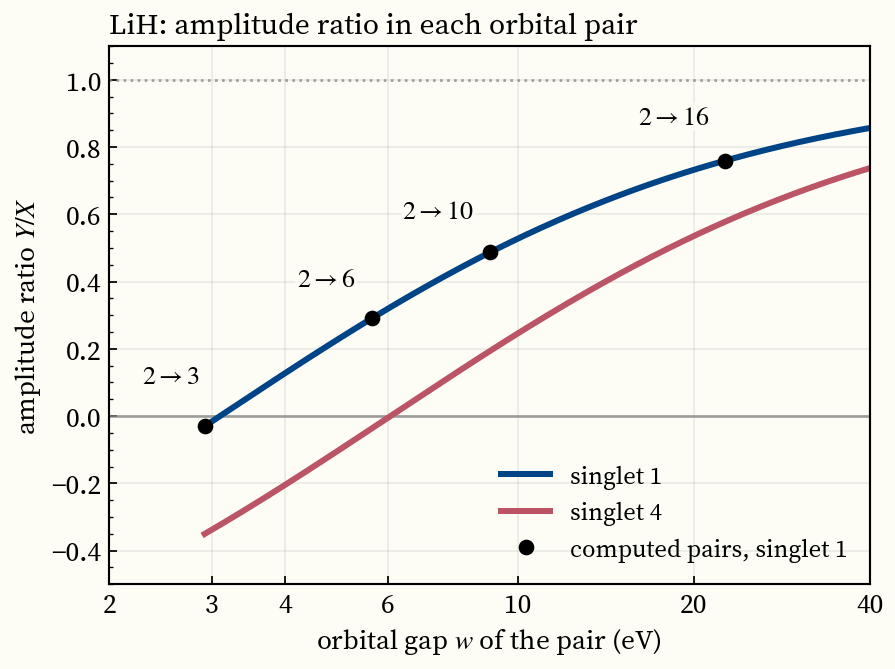

The energy of an excited state can be recovered from this plot, although no axis carries it. The black dots belong to the lowest singlet of LiH at a bond length of 1.60 Å, from linear-response TDDFT with an adiabatic local density functional. Each dot is one occupied–virtual orbital pair with gap $w$. Its amplitude oscillates as $Xe^{-i\Omega t}+Ye^{i\Omega t}$, where $\Omega$ is the excitation energy (with $\hbar=1$) and the quantity sought.

**The relation**

For a pure density functional the matrix $A-B$ of the response equations is diagonal and holds only the orbital gaps. Every pair therefore obeys $w(X-Y)=\Omega(X+Y)$ separately. With $r=Y/X$,

$$
\Omega=w\,\frac{1-r}{1+r},\qquad r=\tanh\!\left(\tfrac12\ln\frac{w}{\Omega}\right).
$$

The kernel and the size of $X$ have dropped out. On a logarithmic gap axis all states share one shape, a hyperbolic tangent, and $\Omega$ only sets its horizontal position.

**Three readings**

Take the three dots above the grey zero line. Heights can be read to about $\pm0.01$, gaps to about 2%.

| pair | $w$ (eV) | $r$ | $\Omega$ (eV) |
|---|---:|---:|---:|
| 2→6 | 5.6 ± 0.1 | 0.29 | 3.08 ± 0.09 |
| 2→10 | 9.0 ± 0.2 | 0.49 | 3.08 ± 0.11 |
| 2→16 | 22.5 ± 0.5 | 0.76 | 3.07 ± 0.16 |

The errors follow from

$$
\left(\frac{\delta\Omega}{\Omega}\right)^2=\left(\frac{\delta w}{w}\right)^2+\left(\frac{2\,\delta r}{1-r^2}\right)^2 .
$$

If the reading errors are independent, the weighted mean is

$$
\Omega=3.08\pm0.06\ \text{eV}.
$$

The eigenvalue from the calculation is 3.095 eV. The blue curve offers a graphical check where it crosses zero, since $r=0$ requires $w=\Omega$.

These three pairs are minor components of the state: their $X$ amplitudes are 0.16, −0.08 and 0.03, in the order of the table. They still give its energy, because the ratio $Y/X$ records how a pair's gap compares with $\Omega$, however little the pair takes part. The agreement also tests the diagonal form of $A-B$, within the reading errors. With exact exchange in the functional, $A-B$ acquires off-diagonal elements, and the dots need not fall on a single curve of this kind.

**Where the precision goes**

The error grows down the table because the dots approach the dotted line at 1. A pair with $w\gg\Omega$ responds almost statically: its positive- and negative-frequency parts become nearly equal, and $1-r\approx2\Omega/w$. The information about $\Omega$ then sits in a shrinking distance from the dotted line, while the reading error stays the same. For a fixed error in height, the best place to read is near $r=0$.

**The shift from the orbital gap**

That makes the leftmost dot, 2→3, the most useful one for a finer quantity: the difference between the excitation energy and the lowest orbital gap. Subtracting two readings does this badly. With $w=2.9\pm0.06$ eV for this dot, the result is

$$
3.08-2.9=0.18\pm0.09\ \text{eV}.
$$

The height of the dot gives the difference directly. For small $r$,

$$
\Omega-w\approx-2rw .
$$

Read how far the dot lies below the grey line, double that depth and multiply by 2.9 eV. An error of 0.01 in height now costs only 0.06 eV, and the error in $w$ hardly matters, since it multiplies a small number. Your result should agree with the subtraction and have a smaller uncertainty.

The side of the line carries physics too. A dot below zero means that the coupling between pairs, together with the pair's coupling to itself, has placed the state above this orbital gap. The lowest triplet of the same calculation is at 2.606 eV, below the gap. Its 2→3 ratio would be

$$
\frac{2.913-2.606}{2.913+2.606}=+0.056,
$$

on the opposite side of the grey line. For this pair, the sign of $Y/X$ tells whether the response has raised or lowered the excitation relative to the orbital gap.

**The second curve**

The salmon curve is the same function with the energy of singlet 4. Find its zero crossing and divide by 3.08 eV: the quotient is close to 2. The same factor separates the gaps at which the two curves reach any common height, so the horizontal displacement is a ratio of excitation energies.

The two energies differ in standing, however. Transitions from the highest occupied orbital to unbound orbitals begin at 4.389 eV in this calculation. Singlet 4 lies above that threshold and, in the small cc-pVDZ basis, represents a piece of discretized continuum. Its position on the plot gives the energy of a basis-set level, which should not be assigned to a separate spectral line.